Student: I want the cyclotron mass at the Fermi level of an InN surface accumulation layer, as a function of its sheet density n. If the mass is a band parameter, why should n enter at all?

Lecturer: Because n fixes the Fermi wavenumber, and in a nonparabolic band the ratio of momentum to velocity depends on the wavenumber. Here are the premises.

(P1) One subband is occupied. It is isotropic in the plane and spin degenerate. Its energy E is measured from its own edge at k = 0, where k is the in-plane wavenumber.

(P2) Its dispersion is

E(1 + aE) = γ, with γ = ħ²k²/(2m), (1)

where m > 0 is a mass and a > 0 is an inverse energy.

(P3) The temperature is zero, so the states are filled up to the Fermi energy E_F and empty above it.

(P4) A magnetic field B stands perpendicular to the layer. An electron has charge −e with e > 0, and it moves semiclassically: its velocity is v = (1/ħ) ∂E/∂k, and ħ times the rate of change of its wavevector equals the magnetic force.

Student: Equation (1) is quadratic in E. It has two solutions for each k. Which one is the subband?

Lecturer: Solving it gives

E = [−1 ± √(1 + 4aγ)]/(2a).

At k = 0 the plus sign gives E = 0 and the minus sign gives E = −1/a. By P1 the energy is zero at the edge, so the plus sign holds:

E = (s − 1)/(2a), with s = √(1 + 4aγ). (2)

Rearranged, this reads s = 1 + 2aE. We will use both forms of s.

Student: And why do you call m a mass, if the band isn't parabolic?

Lecturer: Expand (2) for small γ. Since √(1 + x) = 1 + x/2 − x²/8 + …, with x = 4aγ,

E = γ − aγ² + … (3)

The leading term is ħ²k²/(2m), so m is the mass at the subband edge. The next term is negative, so a measures how the band bends below the parabola.

Student: Now the cyclotron mass. I would take the curvature, ħ² divided by d²E/dk². Isn't that what effective mass means?

Lecturer: The orbit decides that. The magnetic force is perpendicular to v, so it does no work and E stays constant. The band is isotropic, so constant E means constant k: the wavevector runs round a circle of radius k. Velocity and field are perpendicular, so the force has magnitude evB, and the tip of the wavevector moves at the rate evB/ħ. The circumference is 2πk. The period is therefore

τ = 2πk/(evB/ħ) = 2πħk/(evB).

The angular frequency is ω_c = 2π/τ = evB/(ħk). The cyclotron mass is defined by ω_c = eB/m_c, hence

m_c = ħk/v = ħ²k/(dE/dk). (4)

The first derivative enters, and the second does not.

Student: I have also met m_c = (ħ²/2π) dA/dE, where A is the area of the orbit in k space. Is that another definition?

Lecturer: For this band it is the same quantity. The area is A = πk², so dA/dE = 2πk/(dE/dk). Multiplying by ħ²/(2π) returns (4).

Student: Then let me do the derivative. I differentiate (1) with respect to k and get

(1 + 2aE) dE/dk = ħ²k/m.

Lecturer: Correct. Divide ħ²k by dE/dk and you have

m_c = m(1 + 2aE) = ms. (5)

This holds on any orbit of energy E. At the Fermi level, E = E_F.

Student: So is my curvature mass wrong by a lot?

Lecturer: We can calculate it. From (5), dE/dk = ħ²k/(ms). From s² = 1 + 2aħ²k²/m we get ds/dk = 2aħ²k/(ms). The quotient rule gives

d²E/dk² = ħ²/(ms) − [ħ²k/(ms²)] · [2aħ²k/(ms)]
= [ħ²/(ms)] · [1 − 2aħ²k²/(ms²)].

But 2aħ²k²/m = s² − 1, so the last bracket is 1 − (s² − 1)/s² = 1/s². Therefore

ħ²/(d²E/dk²) = ms³.

The curvature mass exceeds the cyclotron mass by the factor s². The two agree at the edge, where s = 1, and differ for every k > 0.

Student: Fine, (5) contains E_F. I asked for the density.

Lecturer: Count states. Per unit area of the layer, the density of allowed wavevectors is 1/(2π)², and each holds two electrons because of spin. By P3 and the isotropy, the filled region is a disc of radius k_F. Hence

n = 2 · πk_F²/(2π)² = k_F²/(2π), so k_F² = 2πn. (6)

Student: Shouldn't nonparabolicity change that count? The density of states certainly changes.

Lecturer: The count in k space uses the area of the disc and the spin factor. Neither contains E(k). Nonparabolicity enters when you ask which energy belongs to k_F. Insert (6) into γ:

γ_F = ħ²k_F²/(2m) = πħ²n/m. (7)

Then s_F = √(1 + 4aγ_F), and (5) becomes

m_c = m √(1 + 4πaħ²n/m). (8)

That is the result. The Fermi energy follows from (2):

E_F = [√(1 + 4πaħ²n/m) − 1]/(2a). (9)

Student: I would like a check that goes through the density of states, since that is where I expected trouble.

Lecturer: Let N(E) be the number of electrons per area that fit below energy E. By (6) and (1),

N(E) = k²/(2π) = (m/πħ²) E(1 + aE).

Its derivative is the density of states per area, both spins included:

D(E) = dN/dE = (m/πħ²)(1 + 2aE) = m_c(E)/(πħ²).

So D does grow with energy, and it grows with the same factor as the cyclotron mass. Integrating D from 0 to E_F gives

n = (m/πħ²) E_F(1 + aE_F).

Multiply by πħ²/m and you recover (1) at the Fermi level, with γ_F from (7). The two routes agree.

Student: What if the spin degeneracy is lifted? Does (8) survive?

Lecturer: P1 excludes that case. The factor 2 in (6) came from spin degeneracy. If one spin species alone were filled, with the same dispersion (1), the count would be n = k_F²/(4π). Then γ_F would be 2πħ²n/m, and the 4π in (8) would become 8π. The number in the formula therefore carries the degeneracy.

Student: Let me test the limits. For a → 0 I get m_c = m at any density. For small n?

Lecturer: Expand the root to first order:

m_c = m + 2πaħ²n + …

The first correction is proportional to n, and m has dropped out of its coefficient. At large n, within (1), the 1 under the root loses against the second term, and m_c/√(4πaħ²mn) tends to 1. The full dependence is simplest after squaring:

m_c² = m² + 4πaħ²mn. (10)

If m and a are fixed, m_c² against n is a straight line. Its intercept is m², and its slope is 4πaħ²m.

Student: Here is my objection to "fixed". In an accumulation layer, the electrons help to shape the well that confines them. Change n and the well changes. Then m and a could change too.

Lecturer: The derivation of (8) compared no two densities. It took one n, one filled disc and one dispersion. So (8) holds at each n with the m and a that belong to the well at that n. The straight line in (10) needs the additional premise that m and a stay the same along the line.

Student: Can you show me how confinement gets into m and a?

Lecturer: Take a simple model. Let the bulk band obey

E_b(1 + a_b E_b) = ħ²(k² + q²)/(2m_b),

with E_b measured from the bulk band edge, and let the confinement fix the perpendicular wavenumber q independently of k. The subband edge E₁ is the solution at k = 0:

E₁(1 + a_b E₁) = ħ²q²/(2m_b).

Write E_b = E₁ + E and subtract the second equation from the first:

E(1 + 2a_b E₁) + a_b E² = ħ²k²/(2m_b).

Divide by 1 + 2a_b E₁. The outcome has the form (1), with

m = m_b(1 + 2a_b E₁), a = a_b/(1 + 2a_b E₁). (11)

For q > 0 and a_b > 0, the energy E₁ is positive. So confinement raises the edge mass and lowers the nonparabolicity parameter.

Student: Then in (10) both terms change.

Lecturer: Look at the product. From (11), am = a_b m_b. The slope in (10) keeps its bulk value, and the intercept takes up the confinement:

m_c² = m_b²(1 + 2a_b E₁)² + 4πħ²a_b m_b n.

In this model a deeper quantisation energy shifts the line up without tilting it, provided E₁ is held fixed along the line.

Student: We still have a free parameter a. Where does it come from?

Lecturer: From a band model, and that needs one more premise.

(P5) For each spin, the subband is coupled to one lower subband, whose edge lies E_g below. Both carry the same free-electron term K = ħ²k²/(2m₀), where m₀ is the free-electron mass. The coupling has magnitude Pk, with P > 0 constant.

With a suitable choice of phases, the Hamiltonian for each spin is the matrix

[ K, Pk ]
[ Pk, K − E_g ]

Its eigenvalues satisfy (E − K)(E − K + E_g) = P²k². The upper one is

E = K − E_g/2 + √(E_g²/4 + P²k²). (12)

Both spins have the same eigenvalues, as P1 requires.

Student: This isn't equation (1). You have a K outside the root.

Lecturer: Right, so (1) has to be matched to (12), and I match them through fourth order in k. Expand the root:

E = K + P²k²/E_g − P⁴k⁴/E_g³ + … (13)

The quadratic terms define the edge mass:

ħ²/(2m) = ħ²/(2m₀) + P²/E_g.

Since P²/E_g is positive, m < m₀. Write μ = m/m₀. Then K = μγ, and the coupling term is

P²k²/E_g = (1 − μ)γ. (14)

The quartic term in (13) is the square of (14) divided by E_g, with a minus sign. So

E = γ − (1 − μ)²γ²/E_g + …

Compare with (3), which reads E = γ − aγ² + …. The coefficients agree if

a = (1 − m/m₀)²/E_g. (15)

Student: Why isn't it simply 1/E_g? I would have guessed that the gap sets the whole scale.

Lecturer: The free-electron term contributes to the curvature at the edge but adds nothing at fourth order. The coupling supplies the fraction 1 − μ of the edge curvature, and the quartic term contains the coupling term squared. If you drop K from the matrix, then P²/E_g = ħ²/(2m), and the eigenvalue equation becomes E(E + E_g) = E_gγ. Dividing by E_g gives (1) for all k with a = 1/E_g. Keeping K gives (15).

Student: But with K kept, you matched just two terms. At the Fermi level of a dense layer, why should I trust the rest?

Lecturer: You don't have to. The cyclotron mass of (12) can be found without the matching. Use (14) to write (12) as

E = μγ + (E_g/2)(r − 1), with r = √(1 + 4(1 − μ)γ/E_g).

Because dγ/dk = ħ²k/m, equation (4) becomes m_c = m/(dE/dγ). The derivative of r is dr/dγ = 2(1 − μ)/(E_g r), so dE/dγ = μ + (1 − μ)/r. At the Fermi level this gives

m_c(two-band) = m/[μ + (1 − μ)/r_F], (16)

where r_F is r at γ_F = πħ²n/m. The count (6) is unchanged, because it did not use the dispersion.

Student: Does (16) at least start out like (8)?

Lecturer: To first order in γ, r = 1 + 2(1 − μ)γ/E_g. Then

μ + (1 − μ)/r = 1 − 2(1 − μ)²γ/E_g + … = 1 − 2aγ + …,

and its inverse is 1 + 2aγ + …. Equation (8) also gives m(1 + 2aγ_F + …). They share the edge value and the first density correction. Beyond that, (16) tests (8) at the chosen density.

Student: Then choose one. And put it in the accumulation layer, please.

Lecturer: Take a model of an InN surface accumulation layer with one occupied subband and a given sheet density n = 5 × 10¹² cm⁻². I assume an edge mass m = 0.07 m₀ and a separation E_g = 0.7 eV between the two coupled subband edges. These are parameters of the model, and they refer to the subband edges, so the shift (11) is not applied again.

First, the nonparabolicity parameter from (15):

a = (1 − 0.07)²/(0.7 eV) = 1.24 eV⁻¹.

Second, the Fermi wavenumber from (6):

k_F = √(2πn) = 0.560 nm⁻¹.

Third, the energy that a parabolic band of mass m would have at k_F, from (7):

γ_F = πħ²n/m = 171 meV.

Fourth, the factor in (8):

s_F = √(1 + 4aγ_F) = 1.358.

The cyclotron mass is therefore

m_c = ms_F = 0.0951 m₀.

Student: And the Fermi energy? I want to see (5) satisfied with it.

Lecturer: Equation (9) gives E_F = 145 meV. This is below γ_F, as it must be, because E_F(1 + aE_F) = γ_F with a > 0. Now 1 + 2aE_F = 1.358, which is s_F again.

Student: Now the comparison with the unmatched two-band model.

Lecturer: At the same density, r_F = 1.382, and (16) gives m_c(two-band) = 0.0942 m₀. The value from (8) is larger by 0.95 percent. That is the effect of the fourth-order matching for these parameters.

How does the cyclotron mass grow with the sheet density, and where does the matching begin to matter? The plot shows m_c from (8) and from (16) against n, with m = 0.07 m₀ and E_g = 0.7 eV held fixed. Both curves rise together from the edge mass, and then (8) runs increasingly above (16) as the layer becomes denser.

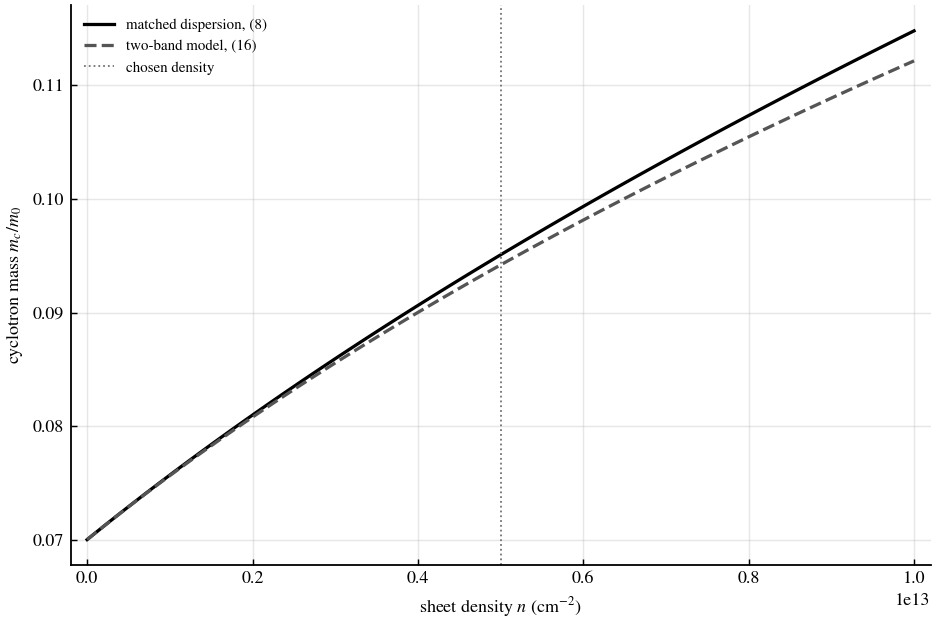

Student: So the density has raised the mass from 0.07 m₀ at the edge to 0.0951 m₀ at the Fermi level.

Lecturer: Yes, in this model. The electrons fill a disc whose radius is set by n, and at its rim the velocity is smaller than ħk_F/m by the factor s_F. The cyclotron mass is larger by the same factor.